\section{Valley ladders in an AlAs(110) quantum well}

\subsection{Model and projection}

The conduction band of a model AlAs(110) well has three ellipsoidal valleys centred at the X points on $[100]$, $[010]$ and $[001]$. The points $\mathbf X$ and $-\mathbf X$ differ by a reciprocal lattice vector, so each axis counts once. The longitudinal and transverse masses are assumed to be $m_l=1.1\,m_e$ and $m_t=0.2\,m_e$. The well has hard walls, a flat bottom and width $L=5$~nm. The three valley minima are assumed to have equal energy, and coupling between valleys is left out. The sheet density is $n_s=0.06~\mathrm{nm}^{-2}$, and the temperature is zero.

Let $z$ be the surface normal, and let $w=M^{-1}$ be the inverse of the positive definite mass tensor of one valley. With wave vectors measured from the valley minimum, the envelope equation is
\begin{equation}
-\frac{\hbar^2}{2}\sum_{i,j=1}^{3}w_{ij}\,\partial_i\partial_j\psi+V(z)\psi=E\psi .
\end{equation}
Insert
\begin{equation}
\psi=e^{i(k_1x_1+k_2x_2)}\,
\exp\!\left[-\frac{i(w_{13}k_1+w_{23}k_2)z}{w_{33}}\right]\zeta(z).
\end{equation}
The second factor cancels the terms linear in $\partial_z\zeta$ and leaves
\begin{equation}
-\frac{\hbar^2w_{33}}{2}\,\zeta''+V\zeta=
\left[E-\frac{\hbar^2}{2}\sum_{i,j=1}^{2}
\left(w_{ij}-\frac{w_{i3}w_{j3}}{w_{33}}\right)k_ik_j\right]\zeta .
\label{eq:sep}
\end{equation}
This factor has unit modulus, so $\psi$ and $\zeta$ vanish at the same walls. The confinement mass and the in-plane inverse mass tensor are therefore
\begin{equation}
m_z=\frac{1}{w_{33}},\qquad
\tilde w_{ij}=w_{ij}-\frac{w_{i3}w_{j3}}{w_{33}} .
\label{eq:proj}
\end{equation}
Since $\det w=w_{33}\det\tilde w$, the principal in-plane masses obey $m_1m_2m_z=\det M$.

\subsection{A wrong attempt}

\textbf{This attempt is wrong and ends in a wrong Fermi energy.}

For the normal $[110]$, the projection gives two ladders of subbands:
\begin{align}
\text{ladder }a:&\quad m_z=\frac{2m_lm_t}{m_l+m_t},\quad
m_a=\sqrt{\frac{m_t(m_l+m_t)}{2}},\\
\text{ladder }b:&\quad m_z=m_t,\quad m_b=\sqrt{m_lm_t}.
\end{align}
Here $m_a$ and $m_b$ are the in-plane density-of-states masses $\sqrt{m_1m_2}$ of one valley. Because $m_l>m_t$, ladder $a$ has the larger $m_z$ and the lower ground subband. The ground subbands lie at $E_a=44.4$~meV and $E_b=75.2$~meV, separated by
\begin{equation}
\Delta=E_b-E_a=\frac{\pi^2\hbar^2}{4L^2}
\left(\frac1{m_t}-\frac1{m_l}\right),
\end{equation}
which is 30.8~meV.

In a (001) well the lower ladder comes from one valley and the upper ladder from two. The attempt carries this count over:
\begin{equation}
g_a=1,\qquad g_b=2\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
With two spin states, each valley has the density of states $m_{a,b}/(\pi\hbar^2)$ per unit area. Let $\varepsilon_F$ be the Fermi energy measured from $E_a$. Filling ladder $a$ alone would require $\varepsilon_F=\pi\hbar^2n_s/m_a$, or 39.8~meV. This exceeds $\Delta$, so the attempt fills both ladders:
\begin{equation}
n_s=\frac{m_a\varepsilon_F+2m_b(\varepsilon_F-\Delta)}{\pi\hbar^2},
\qquad
\varepsilon_F=\frac{\pi\hbar^2n_s+2m_b\Delta}{m_a+2m_b}.
\end{equation}
The wrong answer is $\varepsilon_F=33.3$~meV, with 16.4 per cent of the electrons in ladder $b$.

\subsection{The symptom}

The total $g_a+g_b=3$ does not reveal the error, but a sum over confinement masses does. For a valley along the unit vector $\mathbf u$,
\begin{equation}
w^{(\mathbf u)}=\frac{1}{m_t}\,\mathbf 1+
\left(\frac1{m_l}-\frac1{m_t}\right)\mathbf u\mathbf u^{T}.
\label{eq:w}
\end{equation}
The three valley axes are orthonormal, so $\sum_{\mathbf u}\mathbf u\mathbf u^T=\mathbf 1$. Summing $w_{33}=1/m_z$ over the valleys gives, for any surface normal,
\begin{equation}
\sum_{\text{ladders}}\frac{g}{m_z}=\frac1{m_l}+\frac2{m_t}.
\label{eq:sum}
\end{equation}
The right-hand side is 10.9$/m_e$. The degeneracies of the attempt give 13.0$/m_e$ on the left. Algebraically, the excess is
\begin{equation}
\left(\frac{m_l+m_t}{2m_lm_t}+\frac2{m_t}\right)
-\left(\frac1{m_l}+\frac2{m_t}\right)
=\frac12\left(\frac1{m_t}-\frac1{m_l}\right),
\end{equation}
which is nonzero for $m_l\ne m_t$.

\subsection{The faulty line}

The faulty line is \eqref{eq:wrong}. It attaches a degeneracy to the position of a ladder in energy, whereas a degeneracy counts the valleys that share the same projected masses. For the normal $[001]$, the valley on $[001]$ has $m_z=m_l$ and forms the lower ladder. For the normal $[110]$, that same valley has $m_z=m_t$ and forms the upper ladder. The single valley has changed places with the pair.

\subsection{The mended derivation}

Take the right-handed axes
\begin{equation}
\mathbf e_1=[001],\qquad
\mathbf e_2=\frac{[1\bar10]}{\sqrt2},\qquad
\mathbf e_3=\frac{[110]}{\sqrt2}.
\end{equation}

\paragraph{Valleys on $[100]$ and $[010]$.}
In these axes $\mathbf u=(0,\pm1,1)/\sqrt2$, with the upper sign for $[100]$. Equation \eqref{eq:w} gives $w_{11}=1/m_t$, $w_{12}=w_{13}=0$ and
\begin{equation}
w_{22}=w_{33}=\frac12\left(\frac1{m_l}+\frac1{m_t}\right),\qquad
w_{23}=\pm\frac12\left(\frac1{m_l}-\frac1{m_t}\right).
\end{equation}
The projection \eqref{eq:proj} contains $w_{23}$ through its square, so both valleys have the same masses:
\begin{equation}
m_z=\frac{2m_lm_t}{m_l+m_t},\qquad m_1=m_t,\qquad
m_2=\left(w_{22}-\frac{w_{23}^2}{w_{33}}\right)^{-1}=\frac{m_l+m_t}{2}.
\end{equation}
These are the masses of ladder $a$, and hence $g_a=2$. Their product is $m_lm_t^2=\det M$, as required.

\paragraph{Valley on $[001]$.}
Here $\mathbf u=(1,0,0)$ and $w$ is diagonal. The masses are $m_z=m_t$, $m_1=m_l$ and $m_2=m_t$. This is ladder $b$, and hence $g_b=1$.

The corrected assignment
\begin{equation}
g_a=2,\qquad g_b=1
\end{equation}
satisfies the sum rule \eqref{eq:sum}:
\begin{equation}
2\,\frac{m_l+m_t}{2m_lm_t}+\frac1{m_t}=\frac1{m_l}+\frac2{m_t}.
\end{equation}

If ladder $a$ alone is occupied, its two valleys give
\begin{equation}
n_s=\frac{2m_a\varepsilon_F}{\pi\hbar^2},\qquad
\varepsilon_F=\frac{\pi\hbar^2n_s}{2m_a}.
\end{equation}
The result is $\varepsilon_F=19.9$~meV. It lies below $\Delta$, so ladder $b$ is empty. It also lies below $3E_a$, the distance to the second subband of ladder $a$, which confirms the assumed occupation.

\subsection{Size of the error}

The slip leaves the masses and the subband energies unchanged and alters the filling. In the model well it gives:

\begin{center}
\begin{tabular}{lcc}
 & Wrong count & Correct count\\
\hline
$(g_a,g_b)$ & $(1,2)$ & $(2,1)$\\
$\varepsilon_F$ (meV) & 33.3 & 19.9\\
Electrons in ladder $b$ (per cent) & 16.4 & 0\\
Density at which $b$ starts to fill ($\mathrm{nm}^{-2}$) & 0.0463 & 0.0927
\end{tabular}
\end{center}

The wrong Fermi energy is too large by 13.4~meV, a factor of 1.67. The last row follows from setting $\varepsilon_F=\Delta$:
\begin{equation}
n_c=\frac{g_am_a\Delta}{\pi\hbar^2}.
\end{equation}
The wrong count halves this threshold. The chosen $n_s$ lies between the two values, so the slip also predicts a second occupied ladder where the model has one.

The wrong count reaches $\Delta$ at half the correct density, and at the chosen $n_s$ the two Fermi energies lie on opposite sides of that line. The curves show $\varepsilon_F$, measured from $E_a$, against the sheet density for both counts, with $L=5$~nm, $m_l=1.1\,m_e$ and $m_t=0.2\,m_e$ held fixed. Each curve bends at $\Delta$, where ladder $b$ starts to fill.

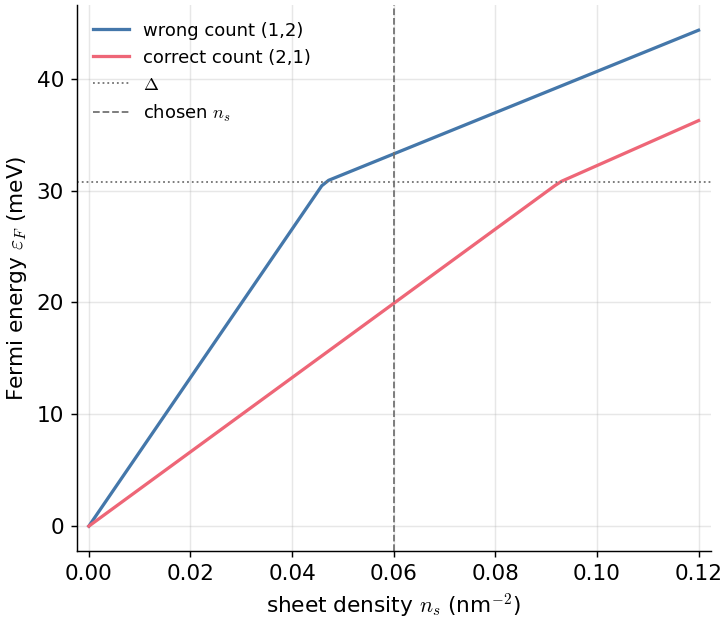

